Appendix. The Percus–Yevick direct correlation function from fundamental measure theory

A.1 Definitions and statement of the result

Consider additive hard spheres in three dimensions, with radii Rᵢ and number densities ρᵢ. Free energies are in units of the thermal energy. The Fourier transform is φ(k) = ∫ φ(r) exp(−ik·r) d³r. Rosenfeld's fundamental measure theory gives each sphere four scalar weights and two vector weights,

w₃ = Θ(R − r),  w₂ = δ(R − r),  w₁ = w₂/(4πR),  w₀ = w₂/(4πR²),
u₂ = −∇w₃,  u₁ = u₂/(4πR),  (1)

where Θ is the step function and the species label is suppressed. Thus u₂ is w₂ times the outward unit normal. The weighted densities are n_α(x) = Σᵢ ∫ ρᵢ(r) w_αⁱ(x − r) d³r, and the vectors v₁ and v₂ are formed in the same way from u₁ and u₂. With D = 1 − n₃, the excess free energy is F = ∫ Φ d³x, where

Φ = −n₀ ln D + (n₁n₂ − v₁·v₂)/D + (n₂³ − 3n₂v₂²)/(24πD²).  (2)

The densities are taken to be smooth, non-negative and periodic in a cell of arbitrary size, with n₃ < 1 everywhere, and F is the integral over one cell. With t = kR, the weights have the transforms

w₃ = 4π(sin t − t cos t)/k³,  w₂ = 4πR sin t/k,
w₁ = sin t/k,  w₀ = sin t/t,  u₂ = −ik w₃,  (3)

where k in the last expression is the wave vector.

The Kierlik–Rosinberg functional keeps w₂ and w₃, has no vectors, and replaces w₁ and w₀ by

ω₁ = (sin t + t cos t)/(2k),  ω₀ = cos t + (t/2) sin t.  (4)

If m₁ and m₀ are the densities weighted with ω₁ and ω₀, its free energy density is

Ψ = −m₀ ln D + m₁n₂/D + n₂³/(24πD²).  (5)

Subtracting (3) from (4) gives

ω₁ − w₁ = −k²w₃/(8π),
ω₀ − w₀ = −k²w₃/(4πR) + k²w₂/(8π).  (6)

The direct correlation function is c_ij = −δ²F/δρᵢδρⱼ. The weighted densities are linear in the ρᵢ, so in a uniform fluid the chain rule gives

c_ij(k) = −Σ_αβ (∂²Φ/∂n_α∂n_β) w_αⁱ(k) w_βʲ(−k),  (7)

where the sums include the Cartesian components of the vectors. In that fluid v₁ = v₂ = 0, m₀ = n₀ = Σρᵢ, m₁ = n₁ = ΣρᵢRᵢ, n₂ = 4πΣρᵢRᵢ², and n₃ is the volume fraction η. Denoting derivatives by subscripts, the non-zero scalar second derivatives are

Φ₀₃ = Φ₁₂ = χ₀ = 1/D,
Φ₁₃ = 4πΦ₂₂ = χ₁ = n₂/D²,
Φ₂₃ = χ₂ = n₁/D² + n₂²/(4πD³),
Φ₃₃ = χ₃ = n₀/D² + 2n₁n₂/D³ + n₂³/(4πD⁴).  (8)

The v₁v₂ block is −χ₀ times the unit matrix, the v₂v₂ block is −χ₁/(4π) times the unit matrix, and the mixed scalar–vector derivatives vanish.

Write (φ⊗ψ)(r) = ∫ φ(x) ψ(x − r) d³x, whose transform is φ(k)ψ(−k). The first factor belongs to species i, the second to species j, and two vectors are joined by a scalar product. Then (7) becomes

−c_ij = χ₃V + χ₂A + χ₁M + χ₀E,  (9)

V = w₃⊗w₃,
A = w₂⊗w₃ + w₃⊗w₂,
M = w₁⊗w₃ + w₃⊗w₁ + (w₂⊗w₂ − u₂⊗u₂)/(4π),
E = w₀⊗w₃ + w₃⊗w₀ + w₁⊗w₂ + w₂⊗w₁ − u₁⊗u₂ − u₂⊗u₁.

For Ψ the same expressions hold with ω₀ and ω₁ in place of w₀ and w₁ and with the vector products omitted.

For one species of diameter σ = 2R, put z = r/σ, κ = kσ = 2t, y = η/(1 − η) and B = 1 + 3y. With η = 4πρR³/3, the coefficients (8) reduce to

χ₀ = 1 + y,  Rχ₁ = 3y(1 + y),
4πR²χ₂ = 3y(1 + y)B,  (4πR³/3)χ₃ = y(1 + y)B².  (10)

The Percus–Yevick theory of this fluid consists of the Ornstein–Zernike relation between c, the total correlation function h and the structure factor S,

S(k) = 1 + ρh(k) = 1/[1 − ρc(k)],  (11)

and the closure h = −1 for r < σ, c = 0 for r > σ. Its Wertheim–Thiele solution is, for z < 1,

c = −λ₁ + 6ηλ₂z − ηλ₁z³/2,
λ₁ = (1 + 2η)²/(1 − η)⁴,  λ₂ = (1 + η/2)²/(1 − η)⁴.  (12)

Since λ₁ = (1 + y)²B² and 4λ₂ = (1 + y)²(1 + B)², this is the same as

c = −(1 + y)[(1 + y)B² − (3/2)y(1 + B)²z + yB²z³/2].  (13)

Each route below establishes two statements: Φ and Ψ give the same F for any mixture, and for one species (7) is the Percus–Yevick function.

A.2 First route: geometry in real space

Overlap of two spheres. Let a = Rᵢ and b = Rⱼ, and let r > 0 be the distance between the centres. Each product in (9) is an integral over points common to the two spheres, surfaces included. For r > a + b there are no such points, so c_ij = 0.

For |a − b| < r < a + b the surfaces meet in a circle. Its plane cuts from the two spheres caps of heights

d_a = a − (r² + a² − b²)/(2r),  d_b = b − (r² + b² − a²)/(2r),

with d_a + d_b = a + b − r. The common volume consists of these caps. The product w₂⊗w₃ is the area of the first surface that lies inside the second sphere, namely 2πa d_a. Hence

V = πd_a²(3a − d_a)/3 + πd_b²(3b − d_b)/3,
A = 2π(a d_a + b d_b).  (14)

For the product of two surface weights, let μ be the cosine of the polar angle about the line of centres. A point of the first surface lies at the distance ℓ = √(a² + r² − 2arμ) from the second centre, and |dℓ/dμ| = ar/ℓ. Therefore

w₂⊗w₂ = 2πa² ∫ δ(b − ℓ) dμ = 2πab/r.

The vector product has as an extra factor the cosine of the angle between the two normals on the circle. By the law of cosines this factor is (a² + b² − r²)/(2ab), so

G = w₂⊗w₂ − u₂⊗u₂ = π[r² − (a − b)²]/r.  (15)

The remaining weights are multiples of w₂ and u₂ by (1), which gives

M = (d_a + d_b)/2 + G/(4π) = (a + b)/2 − r/4 − (a − b)²/(4r),
E = d_a/(2a) + d_b/(2b) + (a + b)G/(4πab).  (16)

Inserting the cap heights,

d_a/(2a) + d_b/(2b) = 1 − (a + b)[r² − (a − b)²]/(4abr).

The last term cancels the term in G, and E = 1.

For r < |a − b| the smaller sphere, say of radius a, lies inside the larger. The surfaces do not meet, so G = 0, and V = 4πa³/3, A = 4πa², M = a, E = 1. Thus E = Θ(a + b − r) at all separations, which is minus the Mayer function. Equations (9), (14) and (16), with these values for the enclosed sphere, give c_ij(r) for any mixture.

One species. For a = b = R both caps have the height R(1 − z), and

V = (4πR³/3)(1 − 3z/2 + z³/2),  A = 4πR²(1 − z),
M = R(1 − z/2),  E = 1.

With the coefficients (10), equation (9) reads

−c/(1 + y) = yB²(1 − 3z/2 + z³/2) + 3yB(1 − z) + 3y(1 − z/2) + 1.  (17)

Because 1 + 3y = B, the constant term is yB² + 3yB + B = (1 + y)B². The coefficient of z is −(3y/2)(B² + 2B + 1) = −(3/2)y(1 + B)², and that of z³ is yB²/2. These are the coefficients of (13). The functional therefore gives the Percus–Yevick function, with

c(r → 0) = −(1 + 2η)²/(1 − η)⁴,
c(r → σ from below) = −(1 + η/2)/(1 − η)²,  (18)

and c = 0 beyond σ.

Elimination of the vectors. Multiplication by −k² is the Laplacian in real space. Since u₁ = −∇w₃/(4πR) for each species, (6) becomes, after summation over species,

m₁ = n₁ + ∇²n₃/(8π),
m₀ = n₀ − ∇·v₁ − ∇²n₂/(8π).  (19)

Put L = ln D. From v₂ = −∇n₃ it follows that

∇L = v₂/D,  ∇²L = −∇²n₃/D − v₂²/D².

Subtract (2) from (5) and use (19):

Ψ − Φ = L∇·v₁ + v₁·v₂/D + [L∇²n₂ + n₂∇²n₃/D + n₂v₂²/D²]/(8π).

The first two terms are ∇·(Lv₁). The bracket is L∇²n₂ − n₂∇²L, which is a divergence by Green's identity. Hence

Ψ − Φ = ∇·[Lv₁ + (L∇n₂ − n₂∇L)/(8π)].  (20)

The field in brackets is periodic, so its divergence integrates to zero over the cell. The two functionals are equal for every admitted profile. Their functional derivatives are then equal too, and the scalar functional also gives (12).

A.3 Second route: algebra and factorisation in Fourier space

Equivalence order by order. Expand the logarithm and the powers of 1/D in (2) and (5) in powers of n₃. The part of Ψ − Φ of order N ≥ 2 in the densities is

Δ_N = (m₀ − n₀)n₃^(N−1)/(N − 1) + [(m₁ − n₁)n₂ + v₁·v₂]n₃^(N−2) + (N − 2)n₂v₂²n₃^(N−3)/(8π).  (21)

Insert a Fourier series for each of the N factors. Integration over the cell selects the wave vectors with k₁ + … + k_N = 0. Each term of (21) contains one of the factors m₀ − n₀, v₁ and n₂; give that factor the wave vector k₁. By (3) and (6), every other factor contributes the Fourier amplitude of n₃, multiplied by k²/(−8π) for m₁ − n₁ and by −ik for v₂. The coefficient of the amplitude of ρᵢ at k₁ and the amplitudes of n₃ at k₂, …, k_N is therefore

−[w₃ⁱ(k₁)/(4πRᵢ)] [k₁²/(N − 1) + k₁·k₂] + [w₂ⁱ(k₁)/(8π)] [k₁²/(N − 1) − k₂² − (N − 2)k₂·k₃],  (22)

where the term in k₃ is absent for N = 2.

The product of the n₃ amplitudes is symmetric in k₂, …, k_N, so (22) may be replaced by its average ⟨…⟩ over their permutations. The relation k₂ + … + k_N = −k₁ and its square give

⟨k₂⟩ = −k₁/(N − 1),
⟨k₂²⟩ + (N − 2)⟨k₂·k₃⟩ = k₁²/(N − 1).

Both brackets containing the wave vectors in (22) then average to zero. Every Δ_N integrates to zero, and the functionals are equal. We may thus evaluate (7) with the scalar weights.

A sum of two squares. For one species define

j₀ = sin t/t,  f = 3(sin t − t cos t)/t³,

which obey t²f = 3(j₀ − cos t). The scalar weights are w₃ = (4πR³/3)f, w₂ = 4πR²j₀, ω₁ = R(j₀ + cos t)/2 and ω₀ = cos t + t²j₀/2. Equations (9) and (10) give

−ρc(k) = y²B²f² + 6y²Bfj₀ + 3y²[(j₀ + cos t)f + 3j₀²] + y[2f cos t + t²j₀f + 3j₀(j₀ + cos t)].  (23)

Now introduce

X = cos t + 3yj₀ + yBf,  Y = sin t + ytf.

The sum X² + Y² contains 1 and the terms y²B²f², 6y²Bfj₀ and 9y²j₀² of (23). With B = 1 + 3y, its remaining terms are

y²[6f cos t + t²f²] + y[2f cos t + 6j₀ cos t + 2t²j₀f].

Replace t²f by 3(j₀ − cos t) in t²f² and in one of the two terms t²j₀f. The result is the rest of (23), so

1 − ρc(k) = X² + Y² = Q(κ)Q(−κ),  Q(κ) = exp(it)(X − iY).  (24)

The factorised form follows because X is even in t and Y is odd.

Return to real space. With integrals over −1 < s < 1,

j₀ = (1/2) ∫ exp(its) ds,
f = (3/4) ∫ (1 − s²) exp(its) ds,
itf = (3/2) ∫ s exp(its) ds.

Inserting these in Q and putting s = 2z − 1 gives

Q(κ) = 1 + ∫₀¹ q(z) exp(iκz) dz,  q(z) = 6y(1 − z)(1 + Bz).  (25)

We set q = 0 outside 0 ≤ z ≤ 1. The transform of a radial function is the one-dimensional transform of its integral over planes. Since 2πρσ³ = 12η, ρc(k) is the integral of P(z) exp(iκz) over the real line, where

P(z) = 12η ∫ s c(s) ds,  taken from s = |z| to ∞,

and c is regarded as a function of reduced distance. By the convolution theorem, (24) becomes, for z > 0,

−P(z) = q(z) + ∫₀¹ q(s) q(s + z) ds.

The right side vanishes for z > 1, so c = 0 beyond σ. For 0 < z < 1, differentiation with q(1) = 0 gives

12ηz c(z) = q′(z) + ∫ q(s) q′(s + z) ds,  taken from s = 0 to 1 − z.  (26)

Here q′(z) = 18y² − 12yBz, and the integral of the polynomial is

36y²[−1/2 − B(B + 3)z/3 + (1 + B)²z²/2 − B²z⁴/6].

The constants cancel. Using 1 + y(B + 3) = (1 + y)B, the right side of (26) becomes

−12y(1 + y)B²z + 18y²(1 + B)²z² − 6y²B²z⁴.

Division by 12ηz = 12yz/(1 + y) gives (13), and with it (18).

Zeros of Q. To verify the other half of the closure, h = −1 in the core, we first locate the zeros of Q. The definitions of X and Y can be written

X = B(j₀ + yf) − t²f/3,  Y = t(j₀ + yf).

If both vanished at a real t ≠ 0, then f and j₀ would vanish, and so would both sin t and cos t, which is impossible. At t = 0 we have Q = B(1 + y) > 0. Thus Q has no real zero for 0 ≤ η < 1.

By (25), Q is an entire function. One integration by parts shows that Q − 1 is of order 1/|κ| in the closed upper half-plane, uniformly for bounded y. As y grows, no zero can enter that half-plane, either across the real axis or from infinity. At y = 0 we have Q = 1, so by the argument principle Q has no zero there for any η < 1.

The core condition. Carrying out the integral (25) gives Q = Λ + Γ exp(iκ), with

Λ = 1 + 6iy/κ − 18y²/κ² + 12iyB/κ³,
Γ = −6y(1 + B)/κ² − 12iyB/κ³.

In Λ(κ)Λ(−κ) the terms in 1/κ² cancel. The coefficient of 1/κ⁴ is 36y²(9y² + 4B) = 36y²(1 + B)², and that of 1/κ⁶ is (12yB)². These are the two terms of Γ(κ)Γ(−κ), so

Λ(κ)Λ(−κ) − Γ(κ)Γ(−κ) = 1.

Substitute Λ = Q − Γ exp(iκ) and divide by Q(κ)Q(−κ). By (11) and (24),

S − 1 = −T(κ) − T(−κ),  T(κ) = Γ(κ) exp(iκ)/Q(κ).  (27)

For η > 0 the inverse transform, with integrals over the real line and PV denoting the principal value, is

h(z) = [1/(24πηz)] ∫ κ(S − 1) sin κz dκ = −[1/(12πηz)] PV ∫ κT(κ) sin κz dκ.

At large |κ| the last integrand consists of terms of order exp[iκ(1 ± z)]/κ. For 0 < z < 1, Jordan's lemma allows the contour to be closed in the upper half-plane, where there is no pole. On the contour there is a simple pole at κ = 0, with residue −12iyBz/Q(0) = −12iηz. The principal value is iπ times this residue, or 12πηz. Hence

h = −1 for 0 < r < σ.  (28)

The function (7) therefore satisfies the Ornstein–Zernike relation together with both closure conditions.

A.4 What each route assumes

Both routes take as premises the weights (1) and (4), the free energy densities (2) and (5), additive diameters and three dimensions. They share the relations (6) and the second derivatives (8), and neither uses a result of the other. Both depend on the coefficients of the vector terms in (2). Changing the 3 that multiplies n₂v₂² to 3 + ε, for instance, adds −εn₂v₂²/(24πD²) to Φ. This term has one sign and spoils the equivalence for any profile in which n₂v₂² does not vanish identically.

The first route evaluates the products of weights at r > 0, and (18) is a limit. It gives c_ij(r) for any number of species. It identifies the one-species polynomial as the Percus–Yevick function by comparison with the Wertheim–Thiele solution, which it takes as known. Its proof of equivalence needs twice differentiable weighted densities, n₃ < 1 and a vanishing surface integral of the field in (20). Periodicity supplies the last condition, as would densities confined to a bounded region of an infinite space. Equation (20) also shows that the equivalence concerns F: the local densities Φ and Ψ differ by a divergence.

The second route integrates a power series term by term and rearranges Fourier series. Both steps are allowed for smooth periodic profiles with 0 ≤ n₃ < 1, because n₃ then has a maximum below 1 and the Fourier series converge absolutely. Its proof of equivalence holds for mixtures, while its factorisation is carried out for one species with 0 < η < 1. It uses neither the overlap geometry nor a known solution of the Percus–Yevick equation. The function h in (28) is the one defined from c by the Ornstein–Zernike relation (11).

A.5 Small-angle scattering from silica spheres

As a model of a silica polishing slurry, take identical uniform spheres at volume fraction η = 0.3, with an assumed hard-sphere interaction and an assumed diameter σ = 100 nm. For single scattering in a uniform solvent, the amplitude from one sphere is proportional to w₃(k), where k is the scattering wave number. The intensity per sphere, divided by the forward intensity of an isolated sphere, is then f²S.

By (18), c runs from −10.7 at the origin to −2.35 just inside contact. Since Q(0)² = λ₁, the forward limit is S(0) = 1/λ₁ = 0.0938. At finite k the first route gives

1/S = 1 − (24η/κ) ∫₀¹ z c(z) sin κz dz,

with c from (17), and the second gives 1/S = X² + Y². The table compares a numerical quadrature of the first expression with the second.

κ | k (nm⁻¹) | S, first route | S, second route | f²S
2 | 0.020 | 0.1283 | 0.1283 | 0.105
4 | 0.040 | 0.3557 | 0.3557 | 0.152
6 | 0.060 | 1.445 | 1.445 | 0.173
8 | 0.080 | 0.9730 | 0.9730 | 0.00738

The structure factor of the model has a maximum of 1.52 at κ = 6.34, that is, at k = 0.0634 nm⁻¹. Because the vector and scalar functionals are equal, both give this same scattering curve.

The two routes are compared in the plot of S against κ at η = 0.3, where the tabulated quadratures of the first lie on the curve 1/(X² + Y²) of the second. The plot also shows the intensity per sphere f²S beside that of an isolated sphere, f². The interaction lowers the forward intensity from 1 to 0.0938 and produces a maximum, which lies at a smaller κ than that of S because f² is falling there.

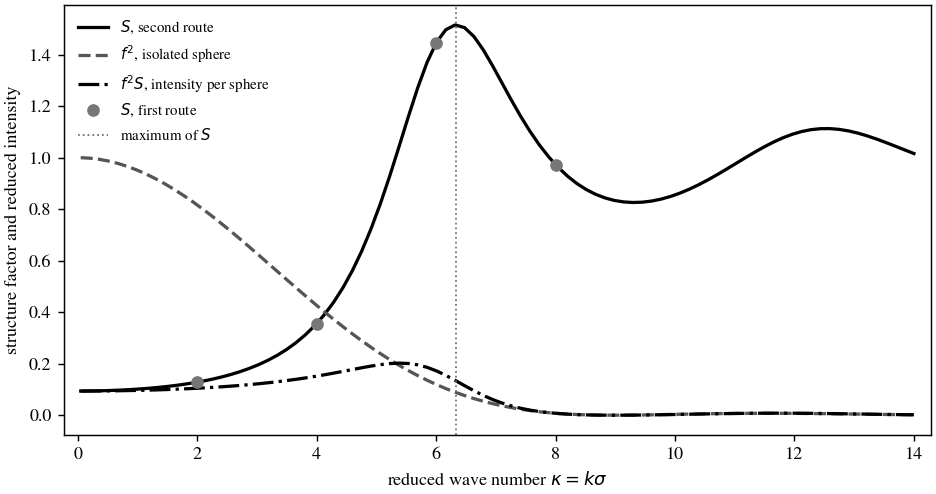

